\section*{Free-molecular limit of active oxidation}

\subsection*{Statement}

In active oxidation, oxygen etches silicon by $2\,\mathrm{Si}+\mathrm{O_2}\to2\,\mathrm{SiO(g)}$. Let the gas be ideal and collisionless, let no SiO return to the surface, and let a pressure $p$ of molecules of mass $m$ stand for the Hertz--Knudsen flux
\begin{equation}
J=\frac{p}{\sqrt{2\pi m k_BT}},
\label{eq:flux}
\end{equation}
with the wafer temperature $T$ used for both gases. Call the surface bare if it carries no $\mathrm{SiO_2}$ phase; it may carry adsorbed SiO. Under the premises listed in the proof, a steady bare surface is stable against oxide formation for oxygen pressures up to
\begin{equation}
p_c=\frac{a}{2s}\left(\frac{m_{\mathrm{O_2}}}{m_{\mathrm{SiO}}}\right)^{1/2}p_{\mathrm{eq}} .
\label{eq:limit}
\end{equation}
Here $p_{\mathrm{eq}}$ is the SiO pressure of the equilibrium $\mathrm{Si(s)}+\mathrm{SiO_2(s)}\rightleftharpoons2\,\mathrm{SiO(g)}$. The $\mathrm{O_2}$ reaction probability $s$ and the SiO evaporation coefficient $a$ refer to a bare surface just saturated with respect to the oxide.

\subsection*{Proof}

Assume that each reacting $\mathrm{O_2}$ molecule makes two adsorbed SiO units, and that oxygen neither desorbs as $\mathrm{O_2}$ nor dissolves in the crystal. Assume also that the adsorbed layer is in internal equilibrium, so that its SiO chemical potential $\mu$ fixes its state. Define its activity by
\begin{equation}
x=\exp\frac{\mu-\mu_s}{k_BT},\qquad 2\mu_s=\mu_{\mathrm{Si}}+\mu_{\mathrm{SiO_2}} .
\end{equation}
The reaction $2\,\mathrm{SiO(ad)}\to\mathrm{Si(s)}+\mathrm{SiO_2(s)}$ changes the Gibbs energy by $-2k_BT\ln x$. The bare surface is therefore stable for $x\le1$ and supersaturated for $x>1$.

A layer of activity $x$ would be in equilibrium with SiO gas at pressure $xp_{\mathrm{eq}}$. Its desorption flux is $a(x)$ times the flux of that gas; this defines the evaporation coefficient, which by detailed balance equals the SiO sticking probability. The desorption flux is set by the state of the layer and persists when the gas is removed. With no returning SiO, the steady oxygen balance is
\begin{equation}
\frac{2s(x)\,p_{\mathrm{O_2}}}{\sqrt{2\pi m_{\mathrm{O_2}}k_BT}}
=\frac{a(x)\,x\,p_{\mathrm{eq}}}{\sqrt{2\pi m_{\mathrm{SiO}}k_BT}} .
\label{eq:balance}
\end{equation}
Take $x\,a(x)/s(x)$ to increase with $x$. Then $x$ rises with $p_{\mathrm{O_2}}$, and setting $x=1$ gives Eq.~\eqref{eq:limit}.

\subsection*{Smallest model}

The model has one adsorbed species and one oxide reservoir. The adsorbate is ideal: its areal density is $n=xn_s$, with $n_s$ the saturation density. The coefficients $s$ and $a$ are constant. The oxide blocks no area and has no nucleation barrier. With $J_{\mathrm{O_2}}$ from Eq.~\eqref{eq:flux}, define
\begin{equation}
J_s=\frac{a\,p_{\mathrm{eq}}}{\sqrt{2\pi m_{\mathrm{SiO}}k_BT}},\qquad
\tau=\frac{n_s}{J_s},\qquad
r=\frac{2sJ_{\mathrm{O_2}}}{J_s}.
\end{equation}
Let $yn_s$ be the areal density of oxygen atoms in the oxide and $u=t/\tau$ the reduced time. Supply, desorption and mass-action exchange with the oxide give
\begin{equation}
\frac{dx}{du}=r-x-w,\qquad \frac{dy}{du}=w,\qquad w=g\,(x^2-1),
\label{eq:model}
\end{equation}
where $g>0$ is a constant. If $y=0$ and $x\le1$, there is no oxide to decompose and $w=0$.

Starting from $x=y=0$,
\begin{equation}
x=r\,(1-e^{-u}).
\end{equation}
For $r\le1$ the surface stays bare and loses silicon at the steady flux $rJ_s$. For $r>1$ the layer saturates at
\begin{equation}
t_1=\tau u_1,\qquad u_1=\ln\frac{r}{r-1}.
\end{equation}
Afterwards Eq.~\eqref{eq:model} reads $dx/du=-g(x-x_+)(x-x_-)$, with
\begin{equation}
x_\pm=\frac{-1\pm D}{2g},\qquad D=\sqrt{1+4g(r+g)} .
\end{equation}
Separation of variables gives
\begin{equation}
\frac{x-x_+}{x-x_-}=\frac{1-x_+}{1-x_-}\,e^{-D(u-u_1)},
\end{equation}
so $x$ tends to $x_+$. The equation for this root can be written $r-1=(x_+-1)[1+g(x_++1)]$, and the steady oxide growth rate is
\begin{equation}
w_\infty=r-x_+=(r-1)\,\frac{g(x_++1)}{1+g(x_++1)} .
\label{eq:growth}
\end{equation}
Since $x_+>0$, this rate has the sign of $r-1$. Oxide grows for $r>1$, and any oxide initially present is consumed for $r<1$.

\subsection*{Comparison with the general statement}

The definitions give $r=p_{\mathrm{O_2}}/p_c$, so the model's threshold $r=1$ is Eq.~\eqref{eq:limit}. The parameter $n_s$ sets the time scale $\tau$ of the transient, and $g$ affects the transient after saturation and the steady growth rate; both drop out of the threshold.

A kink at $r=1$ marks the onset of oxide in the steady activity $x$ and the steady growth rate $w$, plotted against $r$ for $g=1$ and $g=10$. Below it, $x=r$ and $w=0$ whatever the value of $g$. Above it, the larger $g$ holds the layer closer to saturation and sends more of the oxygen supply into the oxide.

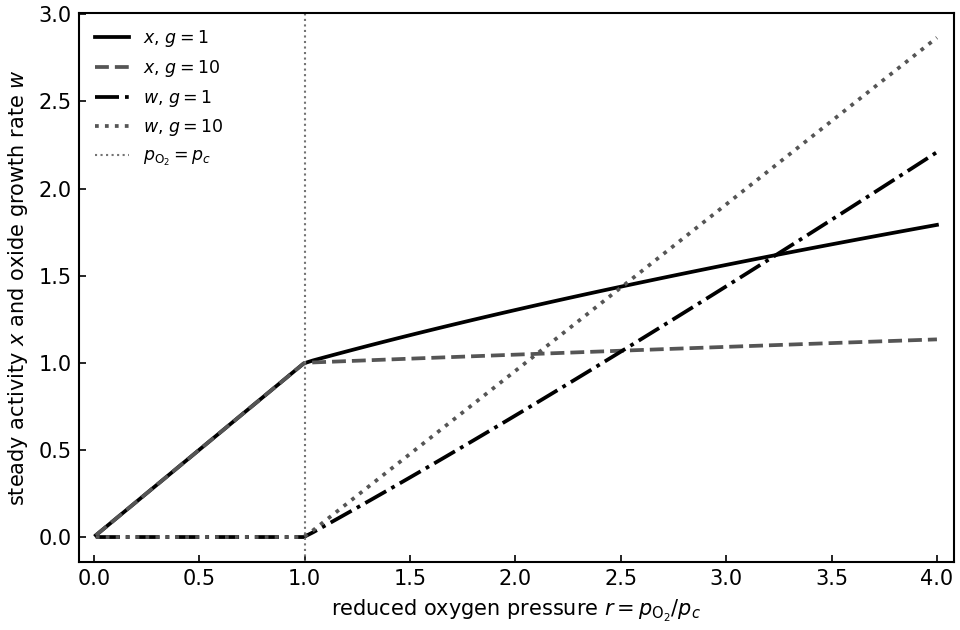

Constant coefficients hide the distinction between clean and saturated surfaces. To display it, let the adsorbate block a fraction $\theta$ of the sites, with $s=s_0(1-\theta)^2$, $a=a_0(1-\theta)$ and $x\propto\theta/(1-\theta)$. Then $xa/s\propto\theta/(1-\theta)^2$ increases with coverage, as the proof requires. At saturation coverage $\theta_s$, Eq.~\eqref{eq:limit} gives $1/(1-\theta_s)$ times the pressure calculated from $s_0$ and $a_0$.

\subsection*{Numbers}

Consider a silicon wafer at $T=1200$~K, with assumed constant coefficients $s=0.1$ and $a=0.5$. For molecular masses of $32.00$~amu ($\mathrm{O_2}$) and $44.08$~amu (SiO), $p_c/p_{\mathrm{eq}}=2.13$.

Take further the assumed model parameters $p_{\mathrm{eq}}=0.05$~Pa, $n_s=1 \times 10^{13}$~cm$^{-2}$ and $g=1$. The model then has $p_c=0.107$~Pa and $\tau=0.349$~ms. Its largest steady etch flux on bare silicon is $J_s=2.86 \times 10^{16}$ atoms per cm$^2$ per second. An initially clean surface evolves as follows.

\begin{center}
\begin{tabular}{ccccc}
\hline
$r$ & $p_{\mathrm{O_2}}$ (Pa) & steady $x$ & steady $w$ & $t_1$ (ms)\\
\hline
$1/2$ & $0.0533$ & $1/2$ & $0$ & no oxide\\
$1$ & $0.107$ & $1$ & $0$ & no oxide\\
$2$ & $0.213$ & $1.30$ & $0.697$ & $0.242$\\
$4$ & $0.426$ & $1.79$ & $2.21$ & $0.100$\\
\hline
\end{tabular}
\end{center}